# Ultrasoft and norm-conserving limits of the projector augmented-wave method

## Problem

Start from the projector augmented-wave (PAW) energy $E=\tilde E+E^1-\tilde E^1$ defined in the premises below.

- (a) Find the overlap operator, and write $E^1-\tilde E^1$ as a function of the one-centre occupancy matrix.
- (b) Linearise this function about the atomic occupancies. Derive the resulting ultrasoft functional and its Hamiltonian.
- (c) Express the fixed coefficients of that functional through the reference atom.
- (d) Find the term that the linearisation drops, and its effect on the minimum energy.
- (e) Show that vanishing augmentation gives the separable norm-conserving form.
- (f) Evaluate the dropped term for a model f shell that represents Ce³⁺ and Ce⁴⁺ in a cerium oxide.

## Premises and conventions

**P1. Electronic model.** Hartree atomic units are used, electron densities are counted positive, and $T=-\tfrac12\nabla^2$. The valence electrons obey spin-unpolarised Kohn–Sham theory with fixed occupations $f_n$, which include spin. The cores are frozen. Exchange and correlation are local,

$$E_{xc}[n]=\int e_{xc}(n)\,d^3r,\qquad v_{xc}=e_{xc}',\qquad f_{xc}=e_{xc}'',$$

and $e_{xc}$ has three continuous derivatives for $n>0$. The Coulomb potential and Coulomb product of densities are

$$v_H[g](\mathbf r)=\int\frac{g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad (g|g')=\int g\,v_H[g']\,d^3r .$$

**P2. Partial waves.** Each atom has a sphere $\Omega$ of radius $r_c$, and the spheres do not overlap. One sphere is written out; for several atoms the one-centre terms are summed. The all-electron partial waves $\phi_i$ and pseudo partial waves $\tilde\phi_i$ are real radial functions times real spherical harmonics. They coincide outside $\Omega$ and join with equal value and slope at $r_c$. The real projectors $\tilde p_i$ vanish outside $\Omega$ and obey $\langle\tilde p_i|\tilde\phi_j\rangle=\delta_{ij}$. An orbital and its pseudo orbital are related by

$$\psi_n=\tilde\psi_n+\sum_i(\phi_i-\tilde\phi_i)\,c_{in},\qquad c_{in}=\langle\tilde p_i|\tilde\psi_n\rangle . \tag{1}$$

The partial waves are taken to be complete for the occupied orbitals: $\tilde\psi_n=\sum_i c_{in}\tilde\phi_i$ inside $\Omega$.

**P3. Compensation.** Let $Q_{ij}=\phi_i\phi_j-\tilde\phi_i\tilde\phi_j$. The compensation functions $\hat Q_{ij}=\hat Q_{ji}$ are real, vanish outside $\Omega$, and have the same multipole moments as $Q_{ij}$:

$$\int_\Omega(Q_{ij}-\hat Q_{ij})\,r^LY_{LM}\,d^3r=0\quad\text{for all }L,M. \tag{2}$$

For $L=0$ this defines $q_{ij}=\int_\Omega Q_{ij}\,d^3r=\int_\Omega\hat Q_{ij}\,d^3r$.

**P4. Energy.** The occupancy matrix is $\rho_{ij}=\sum_nf_n\,c_{in}^*c_{jn}$, and the pseudo density is $\tilde n=\sum_nf_n|\tilde\psi_n|^2$. The densities confined to the sphere are

$$n^1=\sum_{ij}\rho_{ij}\phi_i\phi_j,\qquad \tilde n^1=\sum_{ij}\rho_{ij}\tilde\phi_i\tilde\phi_j,\qquad \hat n=\sum_{ij}\rho_{ij}\hat Q_{ij}. \tag{3}$$

The nucleus and core supply a fixed spherical potential $v_{\rm ion}$ and a core density $n_c$. Their smooth counterparts $\tilde v_{\rm ion}$ and $\tilde n_c$ equal them outside $\Omega$. The three parts of the PAW energy are

$$\tilde E=\sum_nf_n\langle\tilde\psi_n|T|\tilde\psi_n\rangle+\tfrac12(\tilde n+\hat n|\tilde n+\hat n)+\int\tilde v_{\rm ion}(\tilde n+\hat n)\,d^3r+E_{xc}[\tilde n+\hat n+\tilde n_c]+U, \tag{4}$$

$$E^1=\sum_{ij}\rho_{ij}\langle\phi_i|T|\phi_j\rangle_\Omega+\tfrac12(n^1|n^1)+\int_\Omega\left[v_{\rm ion}n^1+e_{xc}(n^1+n_c)\right]d^3r, \tag{5}$$

$$\tilde E^1=\sum_{ij}\rho_{ij}\langle\tilde\phi_i|T|\tilde\phi_j\rangle_\Omega+\tfrac12(\tilde n^1+\hat n|\tilde n^1+\hat n)+\int_\Omega\left[\tilde v_{\rm ion}(\tilde n^1+\hat n)+e_{xc}(\tilde n^1+\hat n+\tilde n_c)\right]d^3r. \tag{6}$$

In (4), $\tilde v_{\rm ion}$ and $\tilde n_c$ are summed over the atoms, and the ion–ion energy $U$ does not depend on the orbitals. By convention, $\hat n$ is included in the exchange-correlation terms of both (4) and (6).

**P5. Reference atom.** The reference atom is spherical, its occupied valence orbitals are among the partial waves, and its occupancy matrix is $\rho^a$. Its all-electron and pseudo effective potentials are $v^a$ and $\tilde v^a$. Each partial wave solves $(T+v^a)\phi_i=\varepsilon_i\phi_i$ at a chosen energy $\varepsilon_i$.

## Solution

### (a) Overlap and one-centre energy

**Step 1. The overlap operator.** Outside $\Omega$, (1) gives $\psi_n=\tilde\psi_n$. Inside, completeness cancels $\tilde\psi_n$ against $\sum_ic_{in}\tilde\phi_i$ and leaves $\psi_n=\sum_ic_{in}\phi_i$. The scalar products of the true and pseudo orbitals therefore differ by an integral over the sphere:

$$\langle\psi_n|\psi_{n'}\rangle-\langle\tilde\psi_n|\tilde\psi_{n'}\rangle=\sum_{ij}c_{in}^*c_{jn'}\int_\Omega Q_{ij}\,d^3r .$$

Orthonormality of the true orbitals becomes

$$\langle\tilde\psi_n|S|\tilde\psi_{n'}\rangle=\delta_{nn'},\qquad S=1+\sum_{ij}|\tilde p_i\rangle q_{ij}\langle\tilde p_j| . \tag{7}$$

It follows that $\int(\tilde n+\hat n)\,d^3r=\sum_nf_n\langle\tilde\psi_n|S|\tilde\psi_n\rangle=\sum_nf_n$. The compensated pseudo density thus carries the full valence charge.

**Step 2. The one-centre difference.** Define, inside $\Omega$, the all-electron and the compensated pseudo pair densities

$$a_{ij}=\phi_i\phi_j,\qquad \tilde a_{ij}=\tilde\phi_i\tilde\phi_j+\hat Q_{ij}. \tag{8}$$

Then $n^1=\sum\rho_{ij}a_{ij}$ and $\tilde n^1+\hat n=\sum\rho_{ij}\tilde a_{ij}$ are both linear in $\rho$. By (2), $a_{ij}$ and $\tilde a_{ij}$ have equal multipole moments, and in particular equal charge.

Let $\tau_{ij}=\langle\phi_i|T|\phi_j\rangle_\Omega-\langle\tilde\phi_i|T|\tilde\phi_j\rangle_\Omega$. By Green's second identity, the antisymmetric part of each kinetic matrix is a surface integral of values and slopes at $r_c$. These agree for the two sets of partial waves by P2, so $\tau_{ij}=\tau_{ji}$.

Subtracting (6) from (5) gives $\Delta(\rho)=E^1-\tilde E^1$:

$$\begin{aligned}\Delta(\rho)={}&\sum_{ij}\rho_{ij}\Big[\tau_{ij}+\int_\Omega(v_{\rm ion}a_{ij}-\tilde v_{\rm ion}\tilde a_{ij})\,d^3r\Big]\\&+\tfrac12\sum_{ij,kl}\rho_{ij}\rho_{kl}\big[(a_{ij}|a_{kl})-(\tilde a_{ij}|\tilde a_{kl})\big]\\&+\int_\Omega\big[e_{xc}(n^1+n_c)-e_{xc}(\tilde n^1+\hat n+\tilde n_c)\big]\,d^3r .\end{aligned} \tag{9}$$

The orbitals enter (9) through $\rho$ and in no other way. The first line is linear in $\rho$, the second is quadratic, and the third is a nonlinear function fixed by $e_{xc}$.

### (b) Linearisation

**Step 3. The first derivative.** Apply the chain rule to (9), with $\partial n^1/\partial\rho_{ij}=a_{ij}$ and $\partial(\tilde n^1+\hat n)/\partial\rho_{ij}=\tilde a_{ij}$. The Coulomb product is symmetric, so differentiating the quadratic term cancels its factor $\tfrac12$:

$$\Delta_{ij}(\rho)\equiv\frac{\partial\Delta}{\partial\rho_{ij}}=\tau_{ij}+\int_\Omega\big(v^1a_{ij}-\tilde v^1\tilde a_{ij}\big)\,d^3r . \tag{10}$$

The one-centre potentials that appear here are

$$v^1=v_{\rm ion}+v_H[n^1]+v_{xc}(n^1+n_c),$$

$$\tilde v^1=\tilde v_{\rm ion}+v_H[\tilde n^1+\hat n]+v_{xc}(\tilde n^1+\hat n+\tilde n_c).$$

**Step 4. The ultrasoft functional.** Evaluate (10) at the atomic occupancies and define

$$D^{\rm ion}_{ij}=\Delta_{ij}(\rho^a). \tag{11}$$

This matrix is real and symmetric, because $\tau_{ij}$, $a_{ij}$ and $\tilde a_{ij}$ are. It is a property of the reference atom and does not change with the surroundings. With $\delta\rho=\rho-\rho^a$, define the remainder $R$ by

$$\Delta(\rho)=\Delta(\rho^a)+\sum_{ij}D^{\rm ion}_{ij}\,\delta\rho_{ij}+R(\rho). \tag{12}$$

Linearisation means dropping $R$. The terms independent of the orbitals form the constant $C=\Delta(\rho^a)-\sum D^{\rm ion}_{ij}\rho^a_{ij}$. By the definition of $\rho$, the remaining term $\sum D^{\rm ion}_{ij}\rho_{ij}$ is the expectation value of a fixed nonlocal operator. Adding (4) gives the ultrasoft functional

$$\boxed{\begin{aligned}E^{\rm US}={}&\sum_nf_n\Big\langle\tilde\psi_n\Big|\,T+\sum_{ij}|\tilde p_i\rangle D^{\rm ion}_{ij}\langle\tilde p_j|\,\Big|\tilde\psi_n\Big\rangle+\tfrac12(\tilde n+\hat n|\tilde n+\hat n)\\&+\int\tilde v_{\rm ion}(\tilde n+\hat n)\,d^3r+E_{xc}[\tilde n+\hat n+\tilde n_c]+U+C .\end{aligned}} \tag{13}$$

The compensation functions $\hat Q_{ij}$ now act as the augmentation functions of the density. The constraint (7) is unchanged, and for any given set of pseudo orbitals $E=E^{\rm US}+R(\rho)$.

**Step 5. The Hamiltonian.** The derivative of the Hartree, ionic and exchange-correlation terms of (13) with respect to the density $\tilde n+\hat n$ is

$$\tilde v_{\rm eff}=\tilde v_{\rm ion}+v_H[\tilde n+\hat n]+v_{xc}(\tilde n+\hat n+\tilde n_c). \tag{14}$$

That density depends on an orbital in two ways, directly through $\tilde n$ and through $\rho$ in $\hat n$. Since $\delta\rho_{ij}/\delta\tilde\psi_n^*(\mathbf r)=f_n\tilde p_i(\mathbf r)c_{jn}$,

$$\frac{\delta(\tilde n+\hat n)(\mathbf r')}{\delta\tilde\psi_n^*(\mathbf r)}=f_n\Big[\delta(\mathbf r-\mathbf r')\,\tilde\psi_n(\mathbf r)+\sum_{ij}\hat Q_{ij}(\mathbf r')\,\tilde p_i(\mathbf r)\,c_{jn}\Big].$$

Multiply by $\tilde v_{\rm eff}(\mathbf r')$, integrate over $\mathbf r'$, and add the derivative of the first term of (13). The result is $\delta E^{\rm US}/\delta\tilde\psi_n^*=f_nH\tilde\psi_n$ with

$$\boxed{H=T+\tilde v_{\rm eff}+\sum_{ij}|\tilde p_i\rangle D_{ij}\langle\tilde p_j|,\qquad D_{ij}=D^{\rm ion}_{ij}+\int\tilde v_{\rm eff}\,\hat Q_{ij}\,d^3r .} \tag{15}$$

Impose (7) with Lagrange multipliers, and diagonalise the multiplier matrix among orbitals of equal occupation. The stationary orbitals then solve the generalised eigenproblem

$$H\tilde\psi_n=\lambda_nS\tilde\psi_n . \tag{16}$$

The same variation applied to the full energy $\tilde E+\Delta(\rho)$ gives (15) with the coefficients

$$D^{\rm PAW}_{ij}=\Delta_{ij}(\rho)+\int\tilde v_{\rm eff}\,\hat Q_{ij}\,d^3r . \tag{17}$$

Both sets of coefficients follow the self-consistent potential through the integral over $\hat Q_{ij}$. They differ in the one-centre part, which PAW evaluates at the current $\rho$ and the ultrasoft functional holds at $\rho^a$.

### (c) The coefficients from the reference atom

**Step 6. Replacing the one-centre potentials.** Inside $\Omega$, the atomic potential $v^a$ differs from $v^1(\rho^a)$ by the potential of the valence charge outside the sphere. That charge is spherical, so by the shell theorem its potential inside is constant. The outer charge is the same in the pseudo atom, so $\tilde v^a$ differs from $\tilde v^1(\rho^a)$ by the same constant.

A common constant drops out of (10), because $a_{ij}$ and $\tilde a_{ij}$ have equal charge. We may therefore use $v^a$ and $\tilde v^a$ in (11). Insert (8) and move the term containing $\hat Q_{ij}$ to the left:

$$D^a_{ij}\equiv D^{\rm ion}_{ij}+\int_\Omega\tilde v^a\hat Q_{ij}\,d^3r=\langle\phi_i|T+v^a|\phi_j\rangle_\Omega-\langle\tilde\phi_i|T+\tilde v^a|\tilde\phi_j\rangle_\Omega . \tag{18}$$

By (15), $D^a_{ij}$ is the value of $D_{ij}$ in the reference atom.

**Step 7. Projectors and unscreening.** Define

$$\chi_j=(\varepsilon_j-T-\tilde v^a)\tilde\phi_j,\qquad B_{ij}=\langle\tilde\phi_i|\chi_j\rangle .$$

Outside $\Omega$ we have $\tilde\phi_j=\phi_j$. There also $\tilde v^a=v^a$, since the outer densities agree and the enclosed spherical charges are equal. Hence $\chi_j$ vanishes outside $\Omega$ by P5. Assume that $B$ is invertible, and choose

$$\tilde p_i=\sum_k\chi_k\,(B^{-1})_{ki}. \tag{19}$$

These projectors satisfy P2, because $\langle\tilde\phi_j|\tilde p_i\rangle=(BB^{-1})_{ji}=\delta_{ji}$.

By P5, the first matrix element on the right of (18) equals $\varepsilon_j\langle\phi_i|\phi_j\rangle_\Omega$. By the definition of $\chi_j$, the second equals $\varepsilon_j\langle\tilde\phi_i|\tilde\phi_j\rangle_\Omega-B_{ij}$. Their difference gives

$$D^a_{ij}=B_{ij}+\varepsilon_jq_{ij},\qquad D^{\rm ion}_{ij}=B_{ij}+\varepsilon_jq_{ij}-\int_\Omega\tilde v^a\hat Q_{ij}\,d^3r . \tag{20}$$

Thus $D^{\rm ion}$ is the atomic coefficient matrix with the screening by $\tilde v^a$ removed. As $D^a$ and $q$ are symmetric, (20) also implies

$$B_{ij}-B_{ji}=(\varepsilon_i-\varepsilon_j)\,q_{ij}. \tag{21}$$

To check (20), apply the Hamiltonian of the reference atom to a pseudo partial wave:

$$(H-\varepsilon_jS)\tilde\phi_j=-\chi_j+\sum_i\tilde p_i\,(D^a_{ij}-\varepsilon_jq_{ij})=-\chi_j+\sum_i\tilde p_iB_{ij}=0 .$$

Each $\tilde\phi_j$ solves (16) at the energy of its all-electron partner.

### (d) The dropped term

**Step 8. The kernel.** Differentiate (10) once more. The kinetic and ionic terms are independent of $\rho$ and disappear. The potentials change according to

$$\frac{\partial v^1}{\partial\rho_{kl}}=v_H[a_{kl}]+f_{xc}(n^1+n_c)\,a_{kl},$$

and likewise for $\tilde v^1$ with $\tilde a_{kl}$ and the pseudo densities. The second derivative of $\Delta$ is therefore

$$\boxed{\begin{aligned}K_{ij,kl}(\rho)={}&(a_{ij}|a_{kl})+\int_\Omega f_{xc}(n^1+n_c)\,a_{ij}a_{kl}\,d^3r\\&-(\tilde a_{ij}|\tilde a_{kl})-\int_\Omega f_{xc}(\tilde n^1+\hat n+\tilde n_c)\,\tilde a_{ij}\tilde a_{kl}\,d^3r .\end{aligned}} \tag{22}$$

This is the all-electron one-centre Hartree-exchange-correlation kernel minus the kernel of the compensated pseudo densities.

**Step 9. The remainder.** Put $g(s)=\Delta(\rho^a+s\,\delta\rho)$ for $0\le s\le1$. Assume that both arguments of $e_{xc}$ stay positive throughout the closed sphere along this path, so that $g$ has three continuous derivatives. Taylor's theorem reads $g(1)=g(0)+g'(0)+\int_0^1(1-s)g''(s)\,ds$. Comparison with (12) gives

$$R=\int_0^1(1-s)\sum_{ij,kl}\delta\rho_{ij}\,K_{ij,kl}(\rho^a+s\,\delta\rho)\,\delta\rho_{kl}\,ds . \tag{23}$$

Expand the kernel about $s=0$ and use $\int_0^1(1-s)\,ds=\tfrac12$:

$$\boxed{E-E^{\rm US}=R=\tfrac12\sum_{ij,kl}\delta\rho_{ij}\,K_{ij,kl}(\rho^a)\,\delta\rho_{kl}+O(\delta\rho^3).} \tag{24}$$

The Hartree part of (22) does not depend on $\rho$, so the terms beyond second order come entirely from exchange and correlation. Subtracting the coefficients in (15) from (17) at the same orbitals gives

$$D^{\rm PAW}_{ij}-D_{ij}=\sum_{kl}K_{ij,kl}(\rho^a)\,\delta\rho_{kl}+O(\delta\rho^2).$$

The two energies and the two Hamiltonians agree at $\rho=\rho^a$. Away from it, the energy difference starts at second order and the Hamiltonian difference at first order.

**Step 10. The minimum energies.** Both functionals are minimised under the same constraint (7). Suppose that the minima exist, with occupancy matrices $\rho^{\rm P}$ for PAW and $\rho^{\rm U}$ for the ultrasoft functional. The ultrasoft minimiser is a trial state for PAW, so $E_{\min}\le E^{\rm US}_{\min}+R(\rho^{\rm U})$. The PAW minimiser is a trial state for the ultrasoft functional, so $E^{\rm US}_{\min}\le E_{\min}-R(\rho^{\rm P})$. Together,

$$R(\rho^{\rm P})\le E_{\min}-E^{\rm US}_{\min}\le R(\rho^{\rm U}). \tag{25}$$

The remainder at the two solutions thus brackets the difference of the self-consistent energies.

**Step 11. A case with no remainder.** The choice $\hat Q_{ij}=Q_{ij}$ satisfies (2) and makes $\tilde a_{ij}=a_{ij}$. The Hartree line of (9) then vanishes. If also $\tilde n_c=n_c$, the exchange-correlation line vanishes, $\Delta$ is linear, and $E^{\rm US}=E$ for every $\rho$. A nonzero remainder therefore measures the effect of replacing $Q_{ij}$ by $\hat Q_{ij}$ and $n_c$ by $\tilde n_c$.

### (e) The norm-conserving limit

**Step 12. Vanishing augmentation.** Choose the pseudo partial waves to obey the generalised norm-conservation condition, and omit the augmentation functions:

$$q_{ij}=\langle\phi_i|\phi_j\rangle_\Omega-\langle\tilde\phi_i|\tilde\phi_j\rangle_\Omega=0,\qquad \hat Q_{ij}=0 .$$

The first condition makes the second consistent with (2) for $L=0$. For $L\ge1$ we add the premise that the moments of $Q_{ij}$ vanish or are discarded. Steps 6 and 7 used the $L=0$ condition alone and remain valid. Four consequences follow.

1. By (7), $S=1$, so (16) is an ordinary eigenproblem.
2. By (3), $\hat n=0$, so the valence density in (13) is $\tilde n$.
3. By (15) and (20), $D_{ij}=D^{\rm ion}_{ij}=B_{ij}$, independent of $\tilde v_{\rm eff}$.
4. By (21), $B$ is symmetric.

Insert (19) into the nonlocal operator of (15). Its matrix between the functions $\chi$ is $B^{-1}B\,(B^{-1})^{\mathsf T}$, which equals $B^{-1}$ because $B$ is symmetric. Hence

$$\boxed{S=1,\qquad H=T+\tilde v_{\rm eff}+V_{\rm NL},\qquad V_{\rm NL}=\sum_{kl}|\chi_k\rangle(B^{-1})_{kl}\langle\chi_l| .} \tag{26}$$

**Step 13. One partial wave per channel.** With one partial wave for each pair of angular quantum numbers $\ell,m$, orthogonality of the spherical harmonics makes $B$ diagonal. If the radial pseudo wave has no node for $r>0$, define a channel potential $\delta v_\ell=\chi_{\ell m}/\tilde\phi_{\ell m}$. Then $(T+\tilde v^a+\delta v_\ell)\tilde\phi_{\ell m}=\varepsilon_\ell\tilde\phi_{\ell m}$, and (26) takes the Kleinman–Bylander form

$$V_{\rm NL}=\sum_{\ell m}\frac{|\delta v_\ell\,\tilde\phi_{\ell m}\rangle\langle\tilde\phi_{\ell m}\,\delta v_\ell|}{\langle\tilde\phi_{\ell m}|\delta v_\ell|\tilde\phi_{\ell m}\rangle}. \tag{27}$$

The form (26) rests on both the linearisation and the vanishing augmentation. Norm conservation equates the charges of $a_{ij}$ and $\tilde a_{ij}$ but leaves their shapes free. The remainder is still given by (23), now with $\tilde a_{ij}=\tilde\phi_i\tilde\phi_j$.

### (f) A model f shell for Ce³⁺ and Ce⁴⁺

**Step 14. The model.** Represent the cerium site by one f shell with its occupation $\nu$ spread evenly over the seven orbitals, $\rho_{mm'}=(\nu/7)\,\delta_{mm'}$. Let $\nu=1$ stand for Ce³⁺, the formal charge state in Ce₂O₃, and $\nu=0$ for Ce⁴⁺, that in CeO₂. Assume local exchange without correlation,

$$e_{xc}(n)=-\tfrac34\,(3/\pi)^{1/3}\,n^{4/3},$$

and set $n_c=\tilde n_c=0$. For the radial function, multiplied by $r$, assume $u\propto r^4e^{-\zeta r}$, normalised over all space. It satisfies P5 for $\ell=3$ and $\varepsilon=-\zeta^2/2$ when the model's $v_{\rm ion}$ is chosen to make $v^a=-4\zeta/r$. The ionic potentials enter (9) linearly, so this choice affects neither $K$ nor $R$.

The assumed parameters are $\zeta$ = 4 bohr⁻¹ and $r_c$ = 2 bohr. All numbers below belong to this model.

By the addition theorem for spherical harmonics, the shell density is spherical. With $x=r/r_c$ and $z=\zeta r_c$, its charge per electron and per unit $x$ is

$$A(x)=r_cu^2=\frac{(2z)^9}{8!}\,x^8e^{-2zx}.$$

The sphere contains $\int_0^1A\,dx$ = 0.978 of the norm.

**Step 15. The pseudo waves.** Put $w=1-x^2$, so that $u/u(r_c)=x^4\exp[z(1-\sqrt{1-w})]$. Expanding the exponential to second order in $w$ and adding a free cubic term gives

$$\tilde u=u(r_c)\,x^4P,\qquad P=1+\frac z2\,w+\frac{z(z+1)}8\,w^2+\gamma w^3 .$$

For any $\gamma$, this matches $u$ in value, slope and curvature at $r_c$. For the shell-averaged compensation charge assume the shape $G=\tfrac{105}8x^2w^2$, which has unit integral over $0\le x\le1$. The missing charge and the compensated pseudo distribution are

$$q=\int_0^1\big[A-A(1)\,x^8P^2\big]dx,\qquad \tilde A=A(1)\,x^8P^2+q\,G .$$

The ultrasoft case is $\gamma=0$, for which $q$ is positive. For $\gamma\ge0$, $q$ is a decreasing quadratic function of $\gamma$, so it has one positive root. That root defines the norm-conserving case. The shell average of $Q_{mm}$ is spherical and has no moments with $L\ge1$ to discard.

**Step 16. The one-centre energy.** Both one-centre densities are proportional to $\nu$, so (9) becomes

$$\Delta(\nu)=b\,\nu+\tfrac12K_H\nu^2+X\nu^{4/3},\qquad K(\nu)=\Delta''(\nu)=K_H+\tfrac49X\nu^{-2/3}, \tag{28}$$

where $b$ collects the linear terms. Let $N(x)=\int_0^xA\,dx'$ be the enclosed charge, and define $\tilde N$ from $\tilde A$ in the same way. The shell theorem and an integration by parts give the Coulomb product of the distribution $A$ with itself:

$$\frac2{r_c}\int_0^1\frac{AN}{x}\,dx=\frac1{r_c}\Big[N(1)^2+\int_0^1\frac{N^2}{x^2}\,dx\Big].$$

The boundary terms cancel in the all-electron minus pseudo difference, because $N(1)=\tilde N(1)$. For the exchange term, insert the density per electron $A/(4\pi r_c^3x^2)$ and the volume element $4\pi r_c^3x^2dx$. The two coefficients are

$$K_H=\frac1{r_c}\int_0^1\frac{N^2-\tilde N^2}{x^2}\,dx,\qquad X=-\frac3{4r_c}\Big(\frac3{4\pi^2}\Big)^{1/3}\int_0^1\frac{A^{4/3}-\tilde A^{4/3}}{x^{2/3}}\,dx . \tag{29}$$

**Step 17. The charge-state energy.** Take a reference occupation $\nu_a>0$ and keep the partial waves fixed. Inserting (28) directly into (12) gives a remainder that also holds at $\nu=0$, where the density vanishes:

$$R(\nu)=\tfrac12K_H(\nu-\nu_a)^2+X\Big[\nu^{4/3}-\nu_a^{4/3}-\tfrac43\nu_a^{1/3}(\nu-\nu_a)\Big].$$

Consider the energy of Ce⁴⁺ minus that of Ce³⁺, with the same pseudo orbitals used in both functionals. Its PAW value exceeds its linearised value by

$$\delta E(\nu_a)=R(0)-R(1)=K_H\big(\nu_a-\tfrac12\big)+X\big(\tfrac43\nu_a^{1/3}-1\big). \tag{30}$$

For a Ce³⁺ reference, $\delta E(1)=\tfrac12K_H+\tfrac13X$. The quadratic term of (24) is $\tfrac12K(1)=\tfrac12K_H+\tfrac29X$, so the part beyond second order is $X/9$. For $\nu_a=\tfrac12$ the two charge states have equal $(\nu-\nu_a)^2$, and the quadratic term cancels from (30).

**Step 18. Values.** Evaluating (28) to (30) gives the following.

| Quantity | Ultrasoft | Norm-conserving |
|---|---|---|
| $\gamma$ | 0 | 80.7 |
| Pseudo norm inside the sphere | 0.145 | 0.978 |
| $q$ | 0.833 | 0 |
| $K_H$ (eV) | 1.35 | 3.24 |
| $X$ (eV) | −0.590 | −0.574 |
| $K(1)$ (eV) | 1.08 | 2.99 |
| Quadratic term $\tfrac12K(1)$ (eV) | 0.542 | 1.49 |
| $\delta E(1)$ (eV) | 0.476 | 1.43 |
| $\delta E(\tfrac12)$ (eV) | −0.0344 | −0.0334 |

In both columns the Hartree part of the kernel is positive and the exchange part is negative and smaller in magnitude. The norm-conserving kernel is the larger of the two in this model, although its $q$ is zero.

Step 15 fixes the shapes behind this result, and the figure compares its two compensated pseudo distributions $\tilde A$ with the all-electron $A$ for $\zeta$ = 4 bohr⁻¹ and $r_c$ = 2 bohr. All three enclose the same charge, 0.978 per electron, but the norm-conserving distribution peaks farther out than the ultrasoft one and leaves less charge near the nucleus. Since (29) weights the difference $N^2-\tilde N^2$ by $1/x^2$, this outward shift gives it the larger $K_H$.

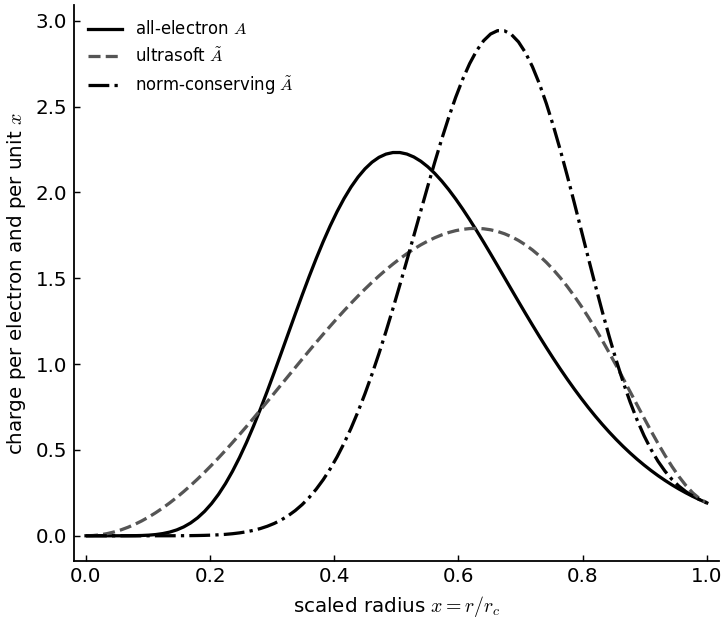

With a Ce³⁺ reference, linearisation places the model's Ce⁴⁺ state too low relative to Ce³⁺, compared with the corresponding PAW functional. The shift is 0.476 eV in the ultrasoft case and 1.43 eV in the norm-conserving case. With the reference at $\nu_a=\tfrac12$, the magnitudes fall to 0.0344 eV and 0.0334 eV, each less than a tenth of its value for the Ce³⁺ reference.